\section*{Premises and conventions}

I derive the two-state equations for electron transfer between channel functions that overlap, and apply them to the reaction $\mathrm{H}^+ + \mathrm{H}(1s)\to\mathrm{H}(1s)+\mathrm{H}^+$. I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees. A dot is a time derivative, an asterisk is a complex conjugate, and $\langle f_1|f_2\rangle=\int f_1^*f_2\,d^3r$. The results hold under three premises.

\textbf{Premise 1.} The protons $A$ and $B$ follow a prescribed straight path. The vector from $A$ to $B$ is
\begin{equation}
\mathbf R(t)=\boldsymbol\rho+\mathbf v t,\qquad \boldsymbol\rho\cdot\mathbf v=0,\qquad R=\sqrt{\rho^2+z^2},\qquad z=vt,
\end{equation}
with impact parameter $\rho>0$ and constant speed $v>0$. I put the origin at the midpoint, so the electron at $\mathbf r$ has distances $r_A=|\mathbf r+\mathbf R/2|$ and $r_B=|\mathbf r-\mathbf R/2|$ from the protons.

\textbf{Premise 2.} The electron is nonrelativistic, its spin is a spectator, and its Hamiltonian is
\begin{equation}
H=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}+W(R).
\end{equation}
Here $W$ is any real function, continuous for $R>0$, that does not depend on $\mathbf r$. The internuclear repulsion is the choice $W=1/R$. The path of Premise 1 stays the same when I change $W$. I write the Schr\"odinger equation as $L\Psi=0$, where $L=H-i\partial_t$ and the derivative is taken at fixed $\mathbf r$.

\textbf{Premise 3.} I restrict the wave function to two normalised channel functions, one for each arrangement, and require the residual $L\Psi$ to be orthogonal to both:
\begin{equation}\label{eq:ansatz}
\Psi=a(t)\chi_1+b(t)\chi_2,\qquad \langle\chi_1|L\Psi\rangle=\langle\chi_2|L\Psi\rangle=0 .
\end{equation}
With the travelling $1s$ orbitals constructed next, this defines the Bates two-state model.

\section*{Channel functions}

Each channel function is to describe a hydrogen atom moving with its own proton. Let $\phi(r)=e^{-r}/\sqrt\pi$ be the ground state, with energy $\epsilon=-1/2$. For a proton with constant velocity $\mathbf w$ at distance $r_c$ from the electron, I take
\begin{equation}
\chi=\phi(r_c)\,e^{i\Theta},\qquad \Theta=\mathbf w\cdot\mathbf r-\left(\epsilon+\tfrac12w^2\right)t .
\end{equation}
Since the orbital is carried along with the proton, $\partial_t\phi=-\mathbf w\cdot\nabla\phi$, and therefore
\begin{equation}
\begin{aligned}
i\partial_t\chi&=e^{i\Theta}\left[-i\mathbf w\cdot\nabla\phi+\left(\epsilon+\tfrac12w^2\right)\phi\right],\\
-\tfrac12\nabla^2\chi&=e^{i\Theta}\left[-\tfrac12\nabla^2\phi-i\mathbf w\cdot\nabla\phi+\tfrac12w^2\phi\right].
\end{aligned}
\end{equation}
On subtraction the terms containing $\mathbf w$ in the brackets cancel. The hydrogen equation $(-\tfrac12\nabla^2-\epsilon)\phi=\phi/r_c$ then gives $(-\tfrac12\nabla^2-i\partial_t)\chi=\chi/r_c$. Proton $A$ has $\mathbf w=-\mathbf v/2$ and proton $B$ has $\mathbf w=\mathbf v/2$, so my two functions are
\begin{equation}\label{eq:chi}
\begin{aligned}
\chi_1&=\phi(r_A)\,e^{-i\mathbf v\cdot\mathbf r/2-i(\epsilon+v^2/8)t},\\
\chi_2&=\phi(r_B)\,e^{+i\mathbf v\cdot\mathbf r/2-i(\epsilon+v^2/8)t}.
\end{aligned}
\end{equation}
Neither contains $W$. When $L$ acts on either, the attraction to its own proton cancels:
\begin{equation}\label{eq:Lchi}
L\chi_1=\left(W-\frac1{r_B}\right)\chi_1,\qquad L\chi_2=\left(W-\frac1{r_A}\right)\chi_2 .
\end{equation}

I define the overlap and the matrix elements by
\begin{equation}\label{eq:defs}
s=\langle\chi_1|\chi_2\rangle,\qquad H_{jk}=\langle\chi_j|(H-i\partial_t)\chi_k\rangle .
\end{equation}
In this convention $H_{jk}$ includes the time derivative of the channel function. The two functions are centred on different points and are linearly independent, so the Cauchy--Schwarz inequality gives $|s|<1$. Also $|s|\le\int\phi(r_A)\phi(r_B)\,d^3r$, which tends to zero as $R\to\infty$. Hence $s\to0$ long before and long after the collision.

\section*{The coupled equations}

Applying $L$ to the expansion in \eqref{eq:ansatz} gives
\begin{equation}
L\Psi=a\,L\chi_1+b\,L\chi_2-i\dot a\,\chi_1-i\dot b\,\chi_2 .
\end{equation}
I project on $\chi_1$ and on $\chi_2$, using $\langle\chi_2|\chi_1\rangle=s^*$:
\begin{equation}\label{eq:raw}
\begin{aligned}
i(\dot a+s\dot b)&=H_{11}a+H_{12}b,\\
i(s^*\dot a+\dot b)&=H_{21}a+H_{22}b .
\end{aligned}
\end{equation}
In matrix form this is
\begin{equation}\label{eq:matrix}
iS\dot{\mathbf c}=K\mathbf c,\qquad
\mathbf c=\begin{pmatrix}a\\ b\end{pmatrix},\quad
S=\begin{pmatrix}1&s\\ s^*&1\end{pmatrix},\quad
K=\begin{pmatrix}H_{11}&H_{12}\\ H_{21}&H_{22}\end{pmatrix}.
\end{equation}
To eliminate $\dot b$, I subtract $s$ times the second line of \eqref{eq:raw} from the first. To eliminate $\dot a$, I subtract $s^*$ times the first line from the second. Each remaining derivative carries the factor $1-|s|^2$, which is positive, so I can divide by it:
\begin{equation}\label{eq:M}
i\dot{\mathbf c}=M\mathbf c,\qquad
M=S^{-1}K=\frac1{1-|s|^2}
\begin{pmatrix}H_{11}-sH_{21}&H_{12}-sH_{22}\\ H_{21}-s^*H_{11}&H_{22}-s^*H_{12}\end{pmatrix}.
\end{equation}
The effective couplings between the two arrangements are thus
\begin{equation}\label{eq:coupling}
M_{12}=\frac{H_{12}-sH_{22}}{1-|s|^2},\qquad M_{21}=\frac{H_{21}-s^*H_{11}}{1-|s|^2}.
\end{equation}
The subtracted terms and the denominator make up the non-orthogonality correction.

Both parts come from one orthogonal projection. Let $\chi_1^\perp=\chi_1-s^*\chi_2$. Then $\langle\chi_1^\perp|\chi_2\rangle=s-s=0$ and $\langle\chi_1^\perp|\chi_1^\perp\rangle=1-|s|^2$, so
\begin{equation}\label{eq:perp}
M_{12}=\frac{\langle\chi_1^\perp|L\chi_2\rangle}{\langle\chi_1^\perp|\chi_1^\perp\rangle}.
\end{equation}
Any part of $L\chi_2$ that is proportional to $\chi_2$ itself therefore contributes nothing to the coupling.

\section*{The conserved norm}

The squared norm of the wave function is
\begin{equation}\label{eq:norm}
N=\langle\Psi|\Psi\rangle=\mathbf c^\dagger S\mathbf c=|a|^2+|b|^2+2\,\mathrm{Re}(a^*sb).
\end{equation}
To differentiate it I need the relation between $K$ and $\dot S$. Because $H$ is Hermitian, the definition \eqref{eq:defs} gives
\begin{equation}
\begin{aligned}
H_{jk}&=\langle\chi_j|H\chi_k\rangle-i\langle\chi_j|\partial_t\chi_k\rangle,\\
H_{kj}^*&=\langle\chi_j|H\chi_k\rangle+i\langle\partial_t\chi_j|\chi_k\rangle .
\end{aligned}
\end{equation}
The difference of these lines is $-i$ times the derivative of $\langle\chi_j|\chi_k\rangle$. Hence
\begin{equation}\label{eq:Sdot}
\dot S=i(K-K^\dagger),\qquad\text{in particular}\qquad \dot s=i(H_{12}-H_{21}^*).
\end{equation}
The diagonal entries of $S$ are constant, so $H_{11}$ and $H_{22}$ are real. The off-diagonal entry shows that $K$ is not Hermitian while the overlap is changing.

Equation \eqref{eq:matrix} gives $S\dot{\mathbf c}=-iK\mathbf c$, and its adjoint gives $\dot{\mathbf c}^\dagger S=i\mathbf c^\dagger K^\dagger$. With \eqref{eq:Sdot} I obtain
\begin{equation}
\dot N=\dot{\mathbf c}^\dagger S\mathbf c+\mathbf c^\dagger\dot S\mathbf c+\mathbf c^\dagger S\dot{\mathbf c}
=\mathbf c^\dagger\left(iK^\dagger+\dot S-iK\right)\mathbf c=0 .
\end{equation}
So the conserved quantity is \eqref{eq:norm}, with its interference term.

I start the electron on $A$ by requiring $|a|\to1$ and $b\to0$ as $t\to-\infty$, and I leave the overall phase free. This fixes $N=1$. Since $|2\,\mathrm{Re}(a^*sb)|\le|s|(|a|^2+|b|^2)$, the amplitudes obey $|a|^2+|b|^2\le1/(1-|s|)$ and stay bounded as the protons separate. As $t\to+\infty$ the interference term therefore vanishes, and the projection $\langle\chi_2|\Psi\rangle=s^*a+b$ differs from $b$ by a vanishing amount. The capture probability and the total capture cross section of the model are then
\begin{equation}\label{eq:sigma}
P(\rho)=\lim_{t\to+\infty}|b|^2,\qquad \sigma=2\pi\int_0^\infty P(\rho)\,\rho\,d\rho .
\end{equation}

\section*{Invariance under $W(R)$}

I mark quantities computed with $W=0$ by a superscript $(0)$. Since $W$ does not depend on $\mathbf r$, it comes out of each integral and multiplies an overlap:
\begin{equation}\label{eq:shift}
K=K^{(0)}+WS .
\end{equation}
The bare coupling $H_{12}$ thus changes by $sW$, and $H_{22}$ changes by $W$. In the numerator of \eqref{eq:coupling} the two changes cancel,
\begin{equation}
\left(H_{12}^{(0)}+sW\right)-s\left(H_{22}^{(0)}+W\right)=H_{12}^{(0)}-sH_{22}^{(0)},
\end{equation}
as \eqref{eq:perp} requires, because $W\chi_2$ is proportional to $\chi_2$. For the whole matrix, multiplying \eqref{eq:shift} by $S^{-1}$ gives
\begin{equation}
M=M^{(0)}+W\,\mathbf 1 .
\end{equation}
Both couplings and the difference $M_{11}-M_{22}$ are independent of $W$.

The common shift of the diagonal is removed by a phase. If $\mathbf c^{(0)}$ solves the equations for $W=0$, I set
\begin{equation}\label{eq:phase}
\mathbf c(t)=e^{-i\omega(t)}\mathbf c^{(0)}(t),\qquad \omega(t)=\int_0^tW\big(R(t')\big)\,dt' .
\end{equation}
Differentiation gives $i\dot{\mathbf c}=(W\mathbf 1+M^{(0)})\mathbf c=M\mathbf c$, so $\mathbf c$ solves the equations with $W$. The phase $\omega$ is real, and it is finite at every finite time because $R\ge\rho>0$. Thus $|a|=|a^{(0)}|$ and $|b|=|b^{(0)}|$ at each instant, and the initial condition is preserved. For $W=1/R$ the phase is $\omega=v^{-1}\,\mathrm{arsinh}(vt/\rho)$, which diverges as $|t|\to\infty$ but still has no effect on the moduli. It follows that
\begin{equation}\label{eq:invariance}
P(\rho)=P^{(0)}(\rho),\qquad \sigma=\sigma^{(0)} .
\end{equation}
On the prescribed path, the internuclear potential multiplies both amplitudes by the same phase factor and drops out of the total capture cross section.

\section*{Solution for two protons}

The inversion $\mathbf r\to-\mathbf r$ exchanges $r_A$ and $r_B$. It leaves $L$ unchanged and, by \eqref{eq:chi}, exchanges $\chi_1$ and $\chi_2$. Making this substitution in the integrals \eqref{eq:defs} shows that $s=s^*$, $H_{11}=H_{22}$ and $H_{12}=H_{21}$. I introduce real functions $d$, $g$ and $\kappa$, which do not contain $W$, through
\begin{equation}
H_{11}=d+W,\qquad H_{12}=g+i\kappa+sW .
\end{equation}
Equation \eqref{eq:Sdot} then fixes $\kappa=-\dot s/2$.

Adding and subtracting the two lines of \eqref{eq:raw} decouples the combinations $c_\pm=a\pm b$:
\begin{equation}
i(1\pm s)\,\dot c_\pm=\left[d\pm g+(1\pm s)W\mp\tfrac i2\dot s\right]c_\pm .
\end{equation}
After division by $i(1\pm s)c_\pm$, the last term becomes the derivative of $-\tfrac12\ln(1\pm s)$ and the other terms are imaginary. The initial condition requires $|c_\pm|\to1$, so integration gives
\begin{equation}\label{eq:cpm}
c_\pm=\frac{e^{-i\theta_\pm}}{\sqrt{1\pm s}},\qquad \dot\theta_\pm=\frac{d\pm g}{1\pm s}+W,
\end{equation}
with real phases $\theta_\pm$. The condition $b\to0$ fixes their difference: I take $\theta_+-\theta_-\to0$ as $t\to-\infty$. This difference grows at the rate
\begin{equation}
\dot\theta_+-\dot\theta_-=\frac{(d+g)(1-s)-(d-g)(1+s)}{1-s^2}=2\,\frac{g-sd}{1-s^2}=2\,\mathrm{Re}\,M_{12}.
\end{equation}
At late times $s\to0$, and $b=(c_+-c_-)/2$ has modulus $|\sin[(\theta_+-\theta_-)/2]|$ in the limit. Changing the variable from $t$ to $z$, I find
\begin{equation}\label{eq:P}
P=\sin^2\eta,\qquad \eta=\frac1v\int_{-\infty}^{\infty}\frac{g-sd}{1-s^2}\,dz .
\end{equation}

The solution \eqref{eq:cpm} also gives the two parts of the norm at each instant:
\begin{equation}\label{eq:parts}
\begin{aligned}
|a|^2+|b|^2&=\tfrac12\left(|c_+|^2+|c_-|^2\right)=\frac1{1-s^2},\\
2\,\mathrm{Re}(a^*sb)&=\tfrac s2\left(|c_+|^2-|c_-|^2\right)=-\frac{s^2}{1-s^2}.
\end{aligned}
\end{equation}
They add to one. Wherever $s\ne0$ the first exceeds one, so $|a|^2$ and $|b|^2$ cannot be read as the probabilities of two exclusive outcomes during the collision.

To isolate the effect of the correction, I define an uncorrected model. In it I replace $S$ by the unit matrix in \eqref{eq:matrix}, and $K$ by its Hermitian part so that $|a|^2+|b|^2$ is conserved. The combinations $c_\pm$ then have unit modulus and phase rates $d+W\pm(g+sW)$. The steps that led to \eqref{eq:P} now give
\begin{equation}\label{eq:naive}
\tilde P=\sin^2\tilde\eta,\qquad \tilde\eta=\frac1v\int_{-\infty}^{\infty}(g+sW)\,dz .
\end{equation}
Here $W$ survives, through the term $sW$ that the correction cancels.

\section*{The matrix elements}

By \eqref{eq:Lchi}, $d=-\int\phi^2(r_A)\,r_B^{-1}\,d^3r$. The average of $1/r_B$ over a sphere of radius $r$ about $A$ is $1/\max(r,R)$, so
\begin{equation}\label{eq:d}
d=-\frac4R\int_0^Rr^2e^{-2r}dr-4\int_R^\infty re^{-2r}dr=-\frac1R+\left(1+\frac1R\right)e^{-2R}.
\end{equation}
The other elements contain $\chi_1^*\chi_2=\phi(r_A)\phi(r_B)e^{i\mathbf v\cdot\mathbf r}$. I generate them from
\begin{equation}
J(\alpha,\beta)=\int\frac{e^{-\alpha r_A}}{r_A}\,\frac{e^{-\beta r_B}}{r_B}\,e^{i\mathbf v\cdot\mathbf r}\,d^3r .
\end{equation}
A derivative with respect to $\alpha$ or $\beta$ brings down $-r_A$ or $-r_B$. Therefore $s=\pi^{-1}\partial_\alpha\partial_\beta J$ and $g+i\kappa=\pi^{-1}\partial_\beta J$, both taken at $\alpha=\beta=1$.

The Fourier transform of $e^{-\alpha r}/r$ is $4\pi/(k^2+\alpha^2)$. I insert it for both factors, and the integral over $\mathbf r$ makes the two wave vectors differ by $\mathbf v$:
\begin{equation}
J=\frac2\pi\int\frac{e^{i(\mathbf k+\mathbf v/2)\cdot\mathbf R}\,d^3k}{(k^2+\alpha^2)\left(|\mathbf k+\mathbf v|^2+\beta^2\right)} .
\end{equation}
I combine the denominators with Feynman's identity $1/(XY)=\int_0^1dx\,[xX+(1-x)Y]^{-2}$, valid for positive $X$ and $Y$. With $\mathbf p=\mathbf k+(1-x)\mathbf v$ the bracket becomes $p^2+\Delta^2$, where
\begin{equation}
\Delta^2=x\alpha^2+(1-x)\beta^2+x(1-x)v^2 .
\end{equation}
Differentiating the same Fourier pair with respect to its decay constant gives $\int d^3p\,e^{i\mathbf p\cdot\mathbf R}(p^2+\Delta^2)^{-2}=\pi^2e^{-\Delta R}/\Delta$. Since $\mathbf v\cdot\mathbf R=vz$,
\begin{equation}
J=2\pi\int_0^1e^{i(x-1/2)vz}\,\frac{e^{-\Delta R}}{\Delta}\,dx .
\end{equation}
Under the integral, $\partial_\alpha=x\alpha\,\Delta^{-1}\partial_\Delta$ and $\partial_\beta=(1-x)\beta\,\Delta^{-1}\partial_\Delta$. One application of $\Delta^{-1}\partial_\Delta$ to $e^{-\Delta R}/\Delta$ gives $-G_1$, and two give $G_2$, where
\begin{equation}
G_1=\frac{1+\Delta R}{\Delta^3}\,e^{-\Delta R},\qquad G_2=\frac{3+3\Delta R+\Delta^2R^2}{\Delta^5}\,e^{-\Delta R}.
\end{equation}
I now set $\alpha=\beta=1$ and $\xi=2x-1$, so that $\Delta^2=1+(1-\xi^2)v^2/4$ is even in $\xi$. The odd parts of the integrands integrate to zero, leaving
\begin{equation}\label{eq:elements}
\begin{aligned}
s&=\frac12\int_0^1(1-\xi^2)\cos\frac{\xi vz}{2}\;G_2\,d\xi,\\
g&=-\int_0^1\cos\frac{\xi vz}{2}\;G_1\,d\xi,\\
\kappa&=\int_0^1\xi\sin\frac{\xi vz}{2}\;G_1\,d\xi .
\end{aligned}
\end{equation}
Because $\Delta\ge1$, these functions are bounded by a polynomial in $R$ times $e^{-R}$. The integral for $\eta$ therefore converges, and the limit in \eqref{eq:sigma} exists. The functions $s$, $g$ and $d$ are even in $z$, so $\eta$ is twice the contribution from $z>0$.

\section*{Numerical illustration at 25 keV}

I take a proton of mass $m_p$ and laboratory energy $E=25$ keV incident on a hydrogen atom at rest. The relative speed $\sqrt{2E/m_p}$ is $v=1.000$ in atomic units. I evaluate \eqref{eq:elements} by Gauss--Legendre quadrature and carry the $z$ integrals out to $|z|=25$.

At closest approach with $\rho=1$, the overlap is $s=0.534$, and $\kappa=0$ because $z=0$. For $W=0$ the elements are $H_{12}=-0.566$ and $H_{22}=-0.729$, and \eqref{eq:coupling} gives $M_{12}=-0.247$ hartree. For $W=1/R$ they become $H_{12}=-0.032$ and $H_{22}=0.271$, and the effective coupling is again $M_{12}=-0.247$ hartree. At this point \eqref{eq:parts} gives $|a|^2+|b|^2=1.400$, and the interference term $-0.400$ restores $N=1$.

The table lists the phase and probability from \eqref{eq:P}, followed by the uncorrected probability \eqref{eq:naive} for the two choices of $W$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho/a_0$ & $\eta$ (rad) & $P$, any $W$ & $\tilde P$, $W=0$ & $\tilde P$, $W=1/R$\\
\hline
$1/2$ & $-0.977$ & 0.687 & 0.474 & 0.004\\
$1$ & $-0.875$ & 0.589 & 0.837 & 0.209\\
$2$ & $-0.557$ & 0.280 & 0.823 & 0.224\\
$3$ & $-0.296$ & 0.085 & 0.281 & 0.080\\
$4$ & $-0.141$ & 0.020 & 0.062 & 0.020\\
\hline
\end{tabular}
\end{center}

At $\rho=2$, adding the repulsion lowers the uncorrected probability from 0.823 to 0.224. Integrating the difference of the phase rates \eqref{eq:cpm} with $W=1/R$ kept in each gives $P=0.280$, the same as for $W=0$.

The cancellation of $sW$ by the non-orthogonality correction matters most in close collisions, as the plot of \eqref{eq:P} and \eqref{eq:naive} against the impact parameter at 25 keV shows. The corrected probability $P$ is the same for every $W$ and falls steadily from 0.687 at $\rho=1/2$. The uncorrected $\tilde P$ rises to one between $\rho=1$ and $\rho=2$ for $W=0$ (curve), whereas its tabulated values for $W=1/R$ reach only 0.224.

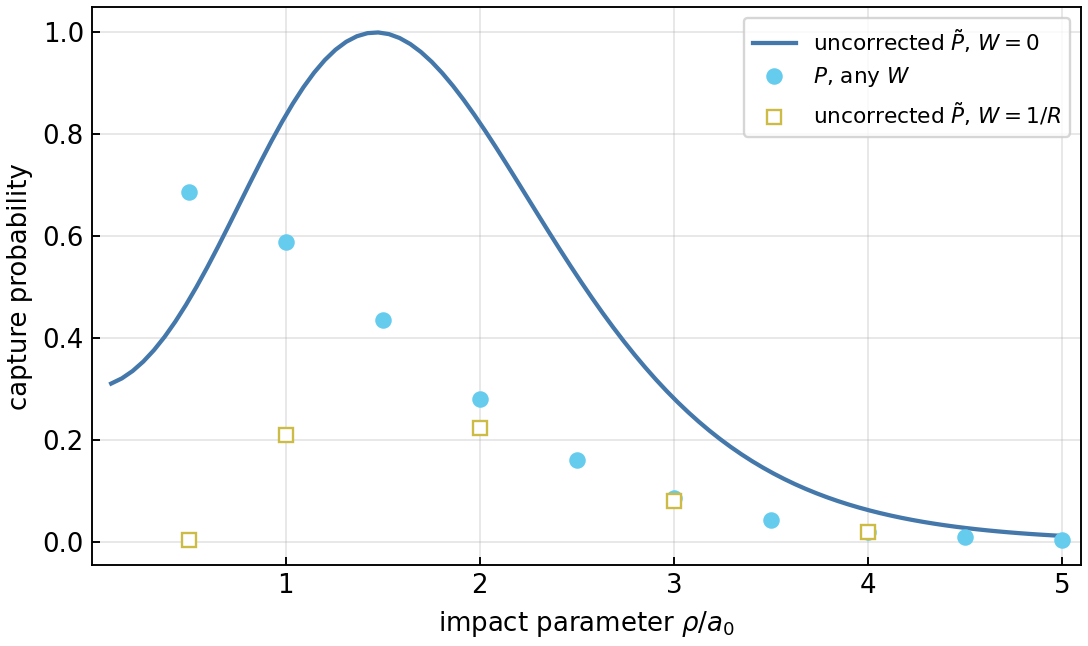

For the cross section \eqref{eq:sigma} I use the trapezoidal rule with step $\delta=1/2$ from $\rho=0$ to $\rho=9$. I add the Euler--Maclaurin end term $\delta^2P(0)/12$ to the integral, with $P(0)$ the limit of $P$ at small $\rho$. The two-state cross section for capture into $1s$ at 25 keV is
\begin{equation}
\sigma=9.85\,a_0^2=2.76\ \text{\AA}^2 ,
\end{equation}
and by \eqref{eq:invariance} it has this value with or without the internuclear potential.